# Fixed charge and the exciton Mott bound in silicon

An electron and a hole in a free-carrier plasma attract each other through a screened potential. If the screening length exceeds the exciton radius $a$, a bound state exists. With equal electron and hole densities this gives a lower bound on the critical free-pair density,

$$n_0=\frac{\varepsilon k_BT}{2q^2a^2},$$

where $\varepsilon$ is the absolute permittivity and $q>0$ the elementary charge. The assumption examined here is the equality of the two densities. Ionised dopants and charged deep levels in a drift region break it, and they lower the bound by half the net density of fixed charge.

## Premises

- The pair has one isotropic reduced mass $\mu$, and $a=4\pi\varepsilon\hbar^2/(\mu q^2)$.
- Free electrons and holes are nondegenerate, share the temperature $T$, and screen statically and linearly. Bound excitons do not screen.
- The plasma acts on the pair through the screening length alone.
- Dopants and deep levels form a uniform background. Each centre keeps its charge when the potential changes.

The free-electron and free-hole densities are $n$ and $p$. The free-pair density $P$ is the smaller of the two. The critical density is the value of $P$ at which the last bound state disappears as $P$ rises.

## Step 1: from the screening length to binding

With screening length $\lambda$, the potential energy of the pair is

$$V(r)=-\frac{q^2}{4\pi\varepsilon r}\,e^{-r/\lambda}.$$

Energies are counted from the edge of the continuum, so a trial state with a negative mean energy proves binding. Take the normalised hydrogenic state $\psi=e^{-r/b}/\sqrt{\pi b^3}$ with an adjustable radius $b$. Its mean kinetic energy is $\hbar^2/(2\mu b^2)$. The mean potential energy follows from

$$\int_0^\infty \frac{4r}{b^3}\,e^{-2r/b-r/\lambda}\,dr=\frac{1}{b\,(1+b/2\lambda)^2}.$$

In units of $E_x=\hbar^2/(2\mu a^2)=q^2/(8\pi\varepsilon a)$ the total is

$$\frac{E(b)}{E_x}=\frac{a^2}{b^2}-\frac{2a}{b\,(1+b/2\lambda)^2}.$$

This is negative when

$$a<\frac{2b}{(1+b/2\lambda)^2}=\lambda\,\frac{4t}{(1+t)^2},\qquad t=\frac{b}{2\lambda}.$$

Since $(1+t)^2\ge 4t$, with equality at $t=1$, the weakest requirement on $\lambda$ comes from $b=2\lambda$. There

$$\frac{E(2\lambda)}{E_x}=\frac{a}{4\lambda}\left(\frac{a}{\lambda}-1\right),$$

which is negative for $\lambda>a$. This step contains no carrier density, so the assumption of equal densities has not yet entered.

## Step 2: from the densities to the screening length

Let $N_f$ be the net density of fixed charge in units of $q$: positive centres minus negative centres, with shallow and deep levels both counted. Neutrality of the undisturbed material requires

$$p-n+N_f=0.$$

A small electrostatic potential $\phi$ changes the electron density to $n\,e^{q\phi/k_BT}$ and the hole density to $p\,e^{-q\phi/k_BT}$. The fixed charge stays as it was. To first order in $\phi$ the charge density is therefore

$$\rho=-\frac{q^2(n+p)}{k_BT}\,\phi.$$

Away from the central charge, Poisson's equation $\nabla^2\phi=-\rho/\varepsilon$ becomes $\nabla^2\phi=\phi/\lambda^2$, with

$$\frac{1}{\lambda^2}=\frac{q^2(n+p)}{\varepsilon k_BT}.$$

Its decaying spherical solution is proportional to $e^{-r/\lambda}/r$, the form used in step 1.

**This is where the assumption enters.** Setting $n=p=P$ replaces $n+p$ by $2P$. The condition $\lambda>a$ then reads $P<n_0$. The factor 2 in the denominator of $n_0$ counts one electron and one hole per pair, with no further free carriers.

## Step 3: dropping the assumption

In n-type material $N_f>0$, the holes are the minority, and $p=P$, $n=P+N_f$. In p-type material the roles are exchanged. Both cases give

$$n+p=2P+|N_f|.$$

The surplus majority carriers screen the pair as well. The condition $\lambda>a$ becomes

$$2P+|N_f|<\frac{\varepsilon k_BT}{q^2a^2}=2n_0,$$

and the corrected lower bound on the critical free-pair density is

$$\boxed{P_1=n_0-\frac{|N_f|}{2}}$$

for $|N_f|<2n_0$. The correction is linear in $|N_f|$, and under the stated premises no higher terms follow. Relative to $n_0$ it is $-|N_f|/(2n_0)$.

The same result can be put in terms of the mean density $s=(n+p)/2$. The hydrogenic state proves binding for $s<n_0$, whatever the fixed charge. The original formula thus keeps its form if the density in it is read as $s$ instead of $P$.

## The shift applies to the critical density itself

A longer $\lambda$ makes the attraction stronger at every distance, so a bound state that exists at one screening length survives at every longer one. Binding therefore ends at one critical mean density $s_c$, which depends on $\varepsilon$, $T$ and $a$. The critical free-pair density is

$$P_c=s_c-\frac{|N_f|}{2}$$

as long as this is positive. The shift of $-|N_f|/2$ does not come from the choice of trial state.

Bargmann's theorem limits $s_c$ from above. For an attractive central potential with a finite integral $\int_0^\infty r|V|\,dr$, no bound state exists if

$$\frac{2\mu}{\hbar^2}\int_0^\infty r\,|V(r)|\,dr\le 1.$$

For the screened potential the left side equals $2\lambda/a$, so there is no binding for $\lambda\le a/2$. Because $s$ varies as $1/\lambda^2$, this corresponds to $s\ge 4n_0$. Together with step 1,

$$n_0\le s_c\le 4n_0.$$

It follows that $P_c<n_0$ whenever $|N_f|>6n_0$, provided the carriers are still nondegenerate there. In that range the uncorrected formula is false as a bound on the free-pair density. For smaller $|N_f|$, the proof covers free-pair densities up to $P_1$.

The free-pair density $P$ is plotted against the net fixed charge $|N_f|$, both in units of $n_0$, with $\varepsilon$, $T$ and $a$ held fixed. Binding is proven below the lower curve, which reaches zero at $|N_f|=2n_0$, and excluded from the upper curve upwards; between the two, these limits leave the question open. The upper curve crosses the uncorrected bound at $|N_f|=6n_0$, and beyond that point $n_0$ lies where no bound state exists.

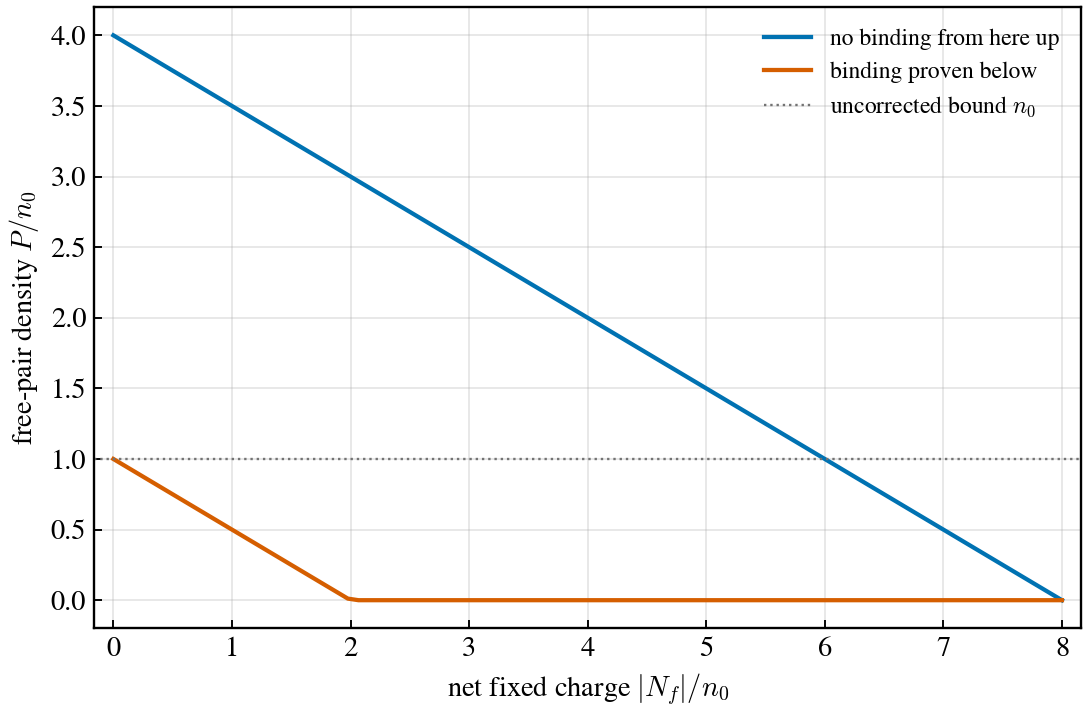

## Size of the correction in silicon

The temperature is 100 K and the exciton radius is set to 5 nm. The relative permittivity is 11.7, a compiled value for 300 K (Ioffe Institute), which the model uses at 100 K as well. The bound for equal densities is then

$n_0$ = 1.114 × 10¹⁷ cm⁻³.

Now take a model n-type drift region. Its assumed density of positively charged donors is 1.5 × 10¹⁶ cm⁻³, and its assumed density of negatively charged deep acceptors is 5 × 10¹⁵ cm⁻³. These are densities of charged centres at the operating temperature, not total concentrations. The net fixed charge is

$N_f$ = 1.00 × 10¹⁶ cm⁻³,

and the corrected bound is

$P_1$ = 1.064 × 10¹⁷ cm⁻³.

The assumption of equal densities therefore overstates the proven range by 5.00 × 10¹⁵ cm⁻³, which is 4.49 % of $n_0$. Relative to the critical mean density $s_c$, the same shift lies between 1.12 % and 4.49 %, by the two limits on $s_c$.

The next table repeats the calculation for four assumed net densities of fixed charge.

| $\lvert N_f\rvert$ (cm⁻³) | Reduction relative to $n_0$ (%) | $P_1$ (cm⁻³) |
|---|---|---|
| 1.00 × 10¹⁴ | 0.0449 | 1.114 × 10¹⁷ |
| 1.00 × 10¹⁵ | 0.449 | 1.109 × 10¹⁷ |
| 1.00 × 10¹⁶ | 4.49 | 1.064 × 10¹⁷ |
| 1.00 × 10¹⁷ | 44.9 | 6.144 × 10¹⁶ |

## A density between the two bounds

Suppose the free-pair density in the model drift region is 1.09 × 10¹⁷ cm⁻³. This lies below $n_0$ but above $P_1$.

1. With equal densities, $n+p=2P$ and the screening length is 5.06 nm. It exceeds the exciton radius, and binding appears to be proven.
2. With the fixed charge included, $n+p=2P+N_f$ and the screening length is 4.94 nm. It is shorter than the exciton radius, and the hydrogenic state proves nothing.

The second result does not show that excitons are absent. It withdraws the proof that they can exist.

## When the correction matters

If a relative reduction of at most $\tau$ is accepted, the fixed charge must satisfy

$$|N_f|\le 2\tau n_0.$$

For $\tau$ = 10 % and the conditions above, the limit is 2.23 × 10¹⁶ cm⁻³.

Cooling tightens this limit, because $n_0$ is proportional to $T$ while the shift $|N_f|/2$ is not. With $\varepsilon$, $a$ and $N_f$ held fixed, the reduction reaches $\tau$ at

$$T_\tau=\frac{|N_f|\,q^2a^2}{\tau\,\varepsilon k_B}.$$

For the model drift region this is 44.9 K.

The radius provides a second scale for comparison, since $n_0$ varies as $1/a^2$. Raising $a$ by 0.116 nm lowers $n_0$ by the same amount as the fixed charge of the model drift region. An uncertainty of that size in the radius thus weighs as much as the assumption of equal densities.

To apply the bound, first add the charges of all dopants and deep levels with their signs. Then subtract half the magnitude of the sum from $n_0$, and compare the result with the minority-carrier density. Compensation by deep levels raises the bound as long as it brings the net fixed charge closer to zero.